# Response of a vacancy acceptor to temperature, depth, gap law and band tie

## Question

A model of silicon at constant pressure has the band gap

$$E_g(T)=E_0-\frac{aT^2}{T+b},$$

with assumed parameters $a=$ 0.5 meV/K and $b=$ 600 K. The constant $E_0$ is fixed by the gap of 1.12 eV at 300 K (compiled value, Wing 2021). The law is taken to hold from 300 K to 1373 K. A vacancy has an acceptor level $E_A$ at an assumed depth $\Delta=E_c-E_A=$ 0.4 eV below the conduction band edge. The level is tied to that edge: $\Delta$ does not depend on temperature.

The starting temperature is $T_1=$ 1273 K. Predict how the standard Gibbs energy, entropy and enthalpy of the reaction

$$V^0\rightarrow V^-+h^+$$

respond to each of four separate changes, first by reasoning and then by calculation:

1. The temperature rises by 100 K.
2. The depth $\Delta$ increases by 0.05 eV.
3. The parameter $b$ increases by 100 K, with $E_0$ and $a$ held.
4. The level is tied to the valence band edge instead, at the same height at $T_1$.

## Conventions

The band edges $E_c$ and $E_v$ are standard chemical potentials. They leave out the entropy of distributing carriers over the states of a band. The level $E_A$ is the Gibbs energy of $V^-$ minus that of $V^0$, without the entropy from the degeneracies of the two charge states. That part sits in a temperature-independent factor $\gamma$, the degeneracy of $V^-$ divided by that of $V^0$. All energies are per reaction event.

With Fermi level $E_F$, equilibrium statistics of the two charge states give

$$\frac{[V^-]}{[V^0]}=\gamma\exp\left(-\frac{E_A-E_F}{k_BT}\right).$$

The standard constant used below is

$$K=\exp\left(-\frac{G_h}{k_BT}\right),\qquad G_h=E_A-E_v.$$

It equals $[V^-]/(\gamma[V^0])$ when $E_F=E_v$.

## The result needed for all four parts

Creating an electron-hole pair has the standard Gibbs energy $E_g=E_c-E_v$. At constant pressure its entropy is minus the temperature derivative:

$$S_{cv}=-\frac{dE_g}{dT}=a\,\frac{2T(T+b)-T^2}{(T+b)^2}=\frac{aT(T+2b)}{(T+b)^2}.$$

The enthalpy follows from $H=G+TS$:

$$H_{cv}=E_0+\frac{aT^2\left[(T+2b)-(T+b)\right]}{(T+b)^2}=E_0+\frac{abT^2}{(T+b)^2}.$$

For the tied level, $G_h=E_g-\Delta$ with constant $\Delta$. Hence

$$S_h=S_{cv},\qquad H_h=H_{cv}-\Delta.$$

The reaction $V^-\rightarrow V^0+e^-$ has Gibbs energy $\Delta$, so its standard entropy is zero. The whole pair entropy therefore appears in the reaction that involves the other band edge, the valence edge.

The starting values are:

| Quantity | Value at $T_1$ |
|---|---|
| $E_0$ | 1.17 eV |
| $E_g$ | 0.737 eV |
| $G_h$ | 0.337 eV |
| $S_h$ | 5.21 $k_B$ |
| $H_h$ | 0.909 eV |

Since $a$, $b$ and $\Delta$ are assumed, these values and all responses below belong to the model.

## Change 1: higher temperature

**Reasoning.** The gap shrinks, and the acceptor level moves down with the conduction band edge towards the valence band edge. Thus $G_h$ falls, at the rate $S_h$. The first-order fall is $S_h\,\delta T=$ 44.9 meV.

The enthalpy moves the other way. From the two formulas above,

$$\frac{dS_h}{dT}=\frac{2ab^2}{(T+b)^3}>0,\qquad \frac{dH_h}{dT}=T\frac{dS_h}{dT}=\frac{2ab^2T}{(T+b)^3}>0.$$

The first-order rise of $H_h$ is 6.97 meV. There is no conflict with the shrinking gap: $TS_h$ grows at the rate $S_h+T\,dS_h/dT$, which exceeds the growth rate of $H_h$ by $S_h$.

For the constant $K$, differentiation gives

$$\frac{d\ln K}{dT}=\frac{H_h}{k_BT^2}.$$

The enthalpy, not the level height $G_h$, sets the temperature response. With $H_h$ frozen at its starting value, the predicted change is

$$\delta\ln K\approx\frac{H_h}{k_B}\left(\frac1{T_1}-\frac1{T_1+\delta T}\right),$$

which equals 0.603. Because $H_h$ rises during heating, the full change must be larger.

**Calculation.** Evaluating the formulas at both temperatures gives:

- $G_h$ falls by 45.1 meV. This exceeds the first-order value because $S_h$ grows on the way.
- $S_h$ rises by 0.0588 $k_B$.
- $H_h$ rises by 6.70 meV. This is below the first-order value, since $d^2H_h/dT^2=2ab^2(b-2T)/(T+b)^4$ is negative for $T>b/2$.
- $\ln K$ rises by 0.605, so $K$ is multiplied by 1.83.

## Change 2: deeper level below the conduction band

**Reasoning.** The gap is untouched. A larger $\Delta$ lowers $E_A$ towards the valence band edge by the same amount, so $G_h$ falls by $\delta\Delta$. The added depth is independent of temperature and contributes nothing to $-dG_h/dT$. Therefore $S_h$ stays fixed, and $H_h=G_h+TS_h$ also falls by $\delta\Delta$.

The constant $K$ rises by the factor $\exp(\delta\Delta/k_BT_1)$. Since $e^x>1+x$ for $x>0$, this factor must exceed $1+\delta\Delta/k_BT_1=$ 1.46.

**Calculation.** Both $G_h$ and $H_h$ change by −50 meV. Their new values are 0.287 eV and 0.859 eV. The entropy remains 5.21 $k_B$, and $K$ is multiplied by 1.58.

A change of depth thus acts as a pure enthalpy change, whereas the tie to the band edge determines the entropy.

## Change 3: larger $b$ in the gap law

**Reasoning.** A larger $b$ reduces the narrowing $aT^2/(T+b)$. With $E_0$ held, the gap at $T_1$ widens and $G_h$ rises:

$$\frac{\partial G_h}{\partial b}=\frac{aT^2}{(T+b)^2}>0.$$

The entropy falls:

$$\frac{\partial S_h}{\partial b}=-\frac{2abT}{(T+b)^3}<0.$$

The sign of the enthalpy response needs more care, because $G_h$ rises while $TS_h$ falls. Adding the two contributions gives

$$\frac{\partial H_h}{\partial b}=\frac{aT^2}{(T+b)^2}-\frac{2abT^2}{(T+b)^3}=\frac{aT^2(T-b)}{(T+b)^3}.$$

The enthalpy rises with $b$ as long as $b<T$, and falls with $b$ when $b>T$. Here $b$ goes from 600 K to 700 K, and both values lie below $T_1$. The enthalpy must rise.

The first-order sizes are 23.1 meV for $G_h$, −0.135 $k_B$ for $S_h$ and 8.30 meV for $H_h$.

**Calculation.** Inserting the new $b$ into the full formulas gives:

- $G_h$ rises by 21.9 meV. This is less than the first-order value because $\partial G_h/\partial b$ decreases as $b$ grows.
- $S_h$ changes by −0.135 $k_B$.
- $H_h$ rises by 7.12 meV.
- $K$ is multiplied by 0.819, a decrease.

With $E_0$ held, the changed model no longer passes through the compiled gap at 300 K. The response is that of the parameter $b$ alone.

## Change 4: level tied to the valence band

**Reasoning.** Now $E_A-E_v$ is constant and equals the old $G_h(T_1)$. At $T_1$ itself neither $G_h$ nor $K$ changes. However, the temperature derivative of $G_h$ vanishes, so

$$S_h=0,\qquad H_h=G_h(T_1).$$

The enthalpy must drop by $T_1S_{cv}(T_1)$. The entropy is transferred to the other reaction, $V^-\rightarrow V^0+e^-$. Its Gibbs energy is now $E_g-G_h(T_1)$, and its entropy is $S_{cv}$.

The new tie also weakens the response of $K$ to heating, because the smaller enthalpy enters $d\ln K/dT$.

**Calculation.** At $T_1$, $S_h$ drops by 5.21 $k_B$ to zero. The enthalpy $H_h$ drops by 0.571 eV, from 0.909 eV to 0.337 eV.

If this model is then heated by the same 100 K as in change 1, $\ln K$ rises by 0.224, and $K$ is multiplied by 1.25 instead of 1.83. The quotient of the two factors follows from the lost gap:

$$\frac{(K_2/K_1)_{\text{conduction tie}}}{(K_2/K_1)_{\text{valence tie}}}=\exp\left(\frac{E_g(T_1)-E_g(T_2)}{k_BT_2}\right),\qquad T_2=T_1+\delta T.$$

Its value is 1.46. Two levels at the same height at one temperature therefore respond differently to heating when they are tied to different band edges.

The plot below shows the heights of the conduction band edge and of the acceptor level under each tie, measured from the valence band edge, for $a=$ 0.5 meV/K, $b=$ 600 K and, in the conduction tie, $\Delta=$ 0.4 eV. The level tied to the conduction band runs parallel to $E_c$ and falls on heating, while the level tied to the valence band stays at a constant height. The two levels cross at $T_1=$ 1273 K, where they share the same $G_h$ but differ in slope, and hence in $S_h$.

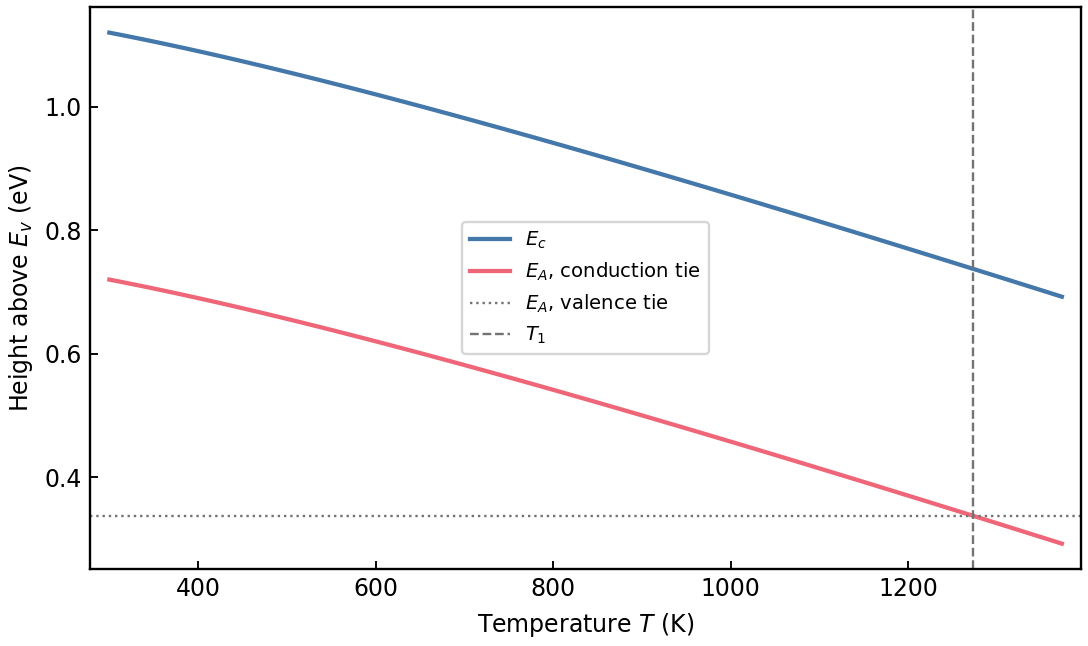

## Summary of the responses

Each row compares the changed model with the starting model at $T_1$. In the first row, the changed model is at $T_1+\delta T$.

| Change | $\delta G_h$ (meV) | $\delta S_h/k_B$ | $\delta H_h$ (meV) | Factor on $K$ |
|---|---:|---:|---:|---:|
| 1. Higher $T$ | −45.1 | 0.0588 | 6.70 | 1.83 |
| 2. Larger $\Delta$ | −50 | 0 | −50 | 1.58 |
| 3. Larger $b$ | 21.9 | −0.135 | 7.12 | 0.819 |
| 4. Valence tie | 0 | −5.21 | −571 | 1 |

In changes 1 and 3 the enthalpy rises, yet $K$ moves in opposite directions. In change 1 the temperature itself changes, and a positive $H_h$ makes $K$ grow. In change 3 the temperature is fixed, so the sign of $\delta G_h$ alone decides.